Dear colleague,

The oxygen content of your evaporated alumina follows from one balance: oxygen captured by the growing surface against oxygen buried with the metal. The five problems below build the composition law from that balance, turn it into a law in pressure, and apply it to Al evaporated in O$_2$.

The conventions are these. $R$ is the number of metal atoms M that condense per unit area and time. $F$ is the number of gas molecules X$_2$ that strike the film per unit area and time. The film is MX$_x$, so $x$ is the number of X atoms per M atom, and $z$ is its value at saturation.

The premises are these.
\begin{itemize}
\item The gas reacts in a surface zone that holds a constant number $N$ of metal atoms per unit area. Each metal atom brings $z$ sites for X, as an average if $z$ is not an integer, and all of them are open on arrival.
\item A fraction $\theta$ of the sites in the zone is filled. A molecule strikes an open site with probability $1-\theta$ and is then incorporated with probability $\alpha$. A molecule that strikes a filled site returns to the gas.
\item Both atoms of an incorporated molecule end on open sites of the zone, and every open site is equally likely to receive them.
\item The zone is well mixed: burial takes metal atoms from it at random, together with the X atoms bound to them. Nothing re-evaporates, and buried material no longer reacts.
\end{itemize}

\section*{Problem 1: The balance}

Find the equation that governs $\theta(t)$.

\paragraph{Solution.} The zone holds $zN\theta$ atoms of X per unit area. The gas supplies two atoms per incorporated molecule, hence $2\alpha F(1-\theta)$ per unit area and time. Since $N$ is constant, metal is buried at the rate $R$ at which it arrives. Each buried metal atom carries $z\theta$ atoms of X on average, so the loss is $zR\theta$. Gain minus loss gives
\begin{equation}
zN\,\frac{d\theta}{dt}=2\alpha F(1-\theta)-zR\,\theta .
\label{eq:balance}
\end{equation}

\section*{Problem 2: The steady composition}

Solve the balance for constant fluxes and an initial filling $\theta_0$. Find the composition of the film after the transient, and the amount of metal deposited within one relaxation time.

\paragraph{Solution.} Equation (\ref{eq:balance}) is linear in $\theta$. Its solution is
\begin{equation}
\theta(t)=\theta_s+(\theta_0-\theta_s)\,e^{-t/\tau},
\label{eq:transient}
\end{equation}
with
\begin{equation}
\theta_s=\frac{2\alpha F}{2\alpha F+zR},\qquad
\tau=\frac{zN}{2\alpha F+zR}.
\label{eq:steady}
\end{equation}
Once the exponential has decayed, every buried metal atom carries $z\theta_s$ atoms of X on average. The film therefore has the composition
\begin{equation}
x=\frac{2\alpha F z}{2\alpha F+zR}.
\label{eq:result}
\end{equation}
The zone size $N$ has dropped out; it sets the duration of the transient. The metal deposited per unit area within one relaxation time is
\begin{equation}
R\tau=N\,\frac{zR}{2\alpha F+zR}=N(1-\theta_s),
\end{equation}
which is less than the content of the zone for any $F>0$.

For small $F$, equation (\ref{eq:result}) becomes $x\to 2\alpha F/R$: nearly all sites are open, and the film takes up X in proportion to the gas flux.

\section*{Problem 3: Why saturation comes slowly}

Define the deficit $\delta=1-x/z$. Find how it falls at large $F$, derive it a second time from the history of a single site, and identify the premise that controls its form.

\paragraph{Solution.} With the ratio $u=2\alpha F/(zR)$, equation (\ref{eq:result}) gives
\begin{equation}
\delta=\frac{1}{1+u}=\frac{zR}{2\alpha F+zR},\qquad
z-x\to\frac{z^2R}{2\alpha F}\quad(F\to\infty).
\label{eq:deficit}
\end{equation}
The composition thus approaches $z$ as $1/F$. In this limit, doubling the gas flux halves the deficit.

Now follow one site. The capture rate $2\alpha F(1-\theta)$ is shared equally by $zN(1-\theta)$ open sites, so each open site is filled at the rate $2\alpha F/(zN)$. Random burial removes each metal atom from the zone at the rate $R/N$, so its residence time $t$ has the probability density $(R/N)e^{-Rt/N}$. The probability that a site is buried open is
\begin{equation}
\int_0^\infty \frac{R}{N}\,e^{-Rt/N}\,e^{-2\alpha Ft/(zN)}\,dt
=\frac{zR}{2\alpha F+zR}=\delta .
\label{eq:history}
\end{equation}
This is the same deficit, and it shows where the slow tail comes from: some metal atoms are buried soon after they arrive, before the gas has filled their sites.

To see that mixing is the controlling premise, replace it. Let every metal atom stay in the zone for the same time $N/R$, which is the mean residence time of the mixed zone, and keep the filling rate per open site. A site is then buried open with probability
\begin{equation}
\delta_{\mathrm{fixed}}=e^{-u}.
\label{eq:fixed}
\end{equation}
The $1/F$ tail has become an exponential. The law (\ref{eq:result}) therefore belongs to the well-mixed zone.

\section*{Problem 4: From flux to pressure}

Express $x$ through the partial pressure $p$ of the gas at the film, and find a plot that yields $\alpha$.

\paragraph{Solution.} Take an ideal gas in equilibrium at temperature $T$, with molecular mass $m$ and number density $n_g=p/(k_BT)$. The Maxwell distribution of the velocity component $v$ towards the film gives
\begin{equation}
F=n_g\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=n_g\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}} .
\label{eq:flux}
\end{equation}
Inserting this into equation (\ref{eq:result}) yields
\begin{equation}
x=\frac{z\,p}{p+p_h},\qquad
p_h=\frac{zR\sqrt{2\pi mk_BT}}{2\alpha}.
\label{eq:pressure}
\end{equation}
At $p=p_h$ the film has half its saturated content. Comparison with equation (\ref{eq:deficit}) shows that $u=p/p_h$. The reciprocal of equation (\ref{eq:pressure}) is a straight line in $1/p$:
\begin{equation}
\frac{1}{x}=\frac{1}{z}+\frac{p_h}{z}\,\frac{1}{p}.
\label{eq:line}
\end{equation}
If you plot $1/x$ against $1/p$ at fixed $R$ and $T$, the intercept is $1/z$ and the slope divided by the intercept is $p_h$. The incorporation probability then follows as $\alpha=zR\sqrt{2\pi mk_BT}/(2p_h)$.

\section*{Problem 5: Aluminium evaporated in oxygen}

Al condenses at $R=$ 5 × 10¹⁴ cm$^{-2}$ s$^{-1}$ in O$_2$ of molecular mass 31.998 amu at 300 K. Take an assumed incorporation probability $\alpha=$ 0.1. Find the film composition at O$_2$ pressures of 0.001, 0.01 and 0.1 Pa, and the pressure that brings the deficit down to 0.01.

\paragraph{Solution.} Saturated alumina is Al$_2$O$_3$, so $z=3/2$. Equation (\ref{eq:pressure}) gives the half-saturation pressure $p_h=$ 0.00139 Pa. At 0.01 Pa, equation (\ref{eq:flux}) gives a flux of 2.69 × 10¹⁶ molecules per cm$^2$ and second, and equation (\ref{eq:result}) gives $x=$ 1.32. The three pressures compare as follows.

\begin{center}
\begin{tabular}{lll}
$p$ (Pa) & $x$ in AlO$_x$ & deficit $\delta$ \\
\hline
0.001 & 0.626 & 0.582 \\
0.01 & 1.32 & 0.122 \\
0.1 & 1.48 & 0.0138
\end{tabular}
\end{center}

For a prescribed deficit, $\delta=p_h/(p+p_h)$ is solved by
\begin{equation}
p=p_h\,\frac{1-\delta}{\delta}.
\label{eq:target}
\end{equation}
For $\delta=$ 0.01 this is 0.138 Pa. With the fixed residence time of equation (\ref{eq:fixed}), the same deficit would need $p=p_h\ln(1/\delta)$, which is 0.00642 Pa. The two premises about burial thus lead to different pressure requirements for the same $\alpha$, and the straight line (\ref{eq:line}) is the test of the mixed one.

With a fixed residence time the composition levels off at a much lower pressure than in the well-mixed zone. The curves show $x$ against the O$_2$ pressure for both premises, at $R=$ 5 × 10¹⁴ cm$^{-2}$ s$^{-1}$, $T=$ 300 K and the assumed $\alpha=$ 0.1.

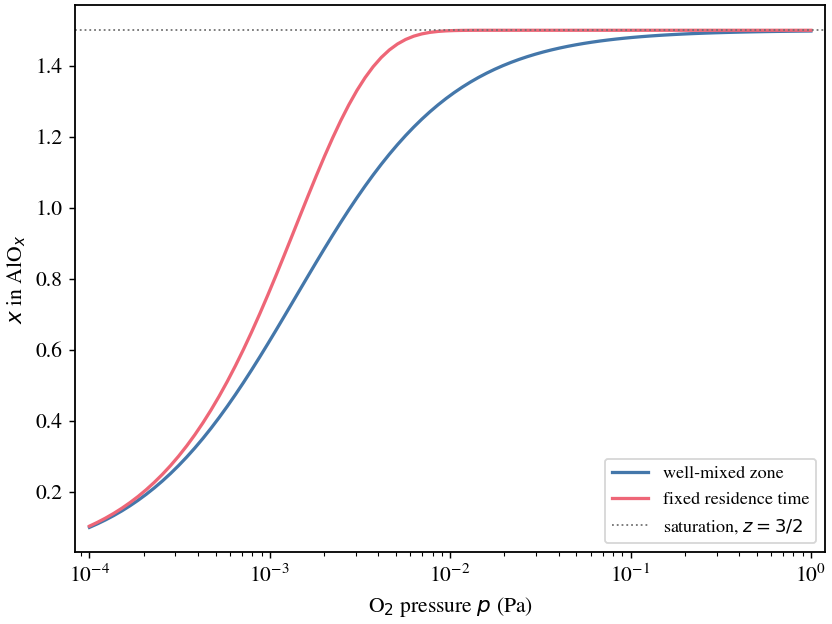

The approach to saturation also has a price in gas. The fraction of incident molecules that is incorporated is $\alpha(1-\theta_s)=\alpha\delta$. At the pressure just found for the mixed zone it is 0.00100, and the remaining molecules return to the gas.

These compositions and pressures are those of the model with the assumed $\alpha$. Since $p_h$ is proportional to $R/\alpha$, a doubled metal flux requires a doubled oxygen pressure for the same composition, at fixed $\alpha$ and $T$.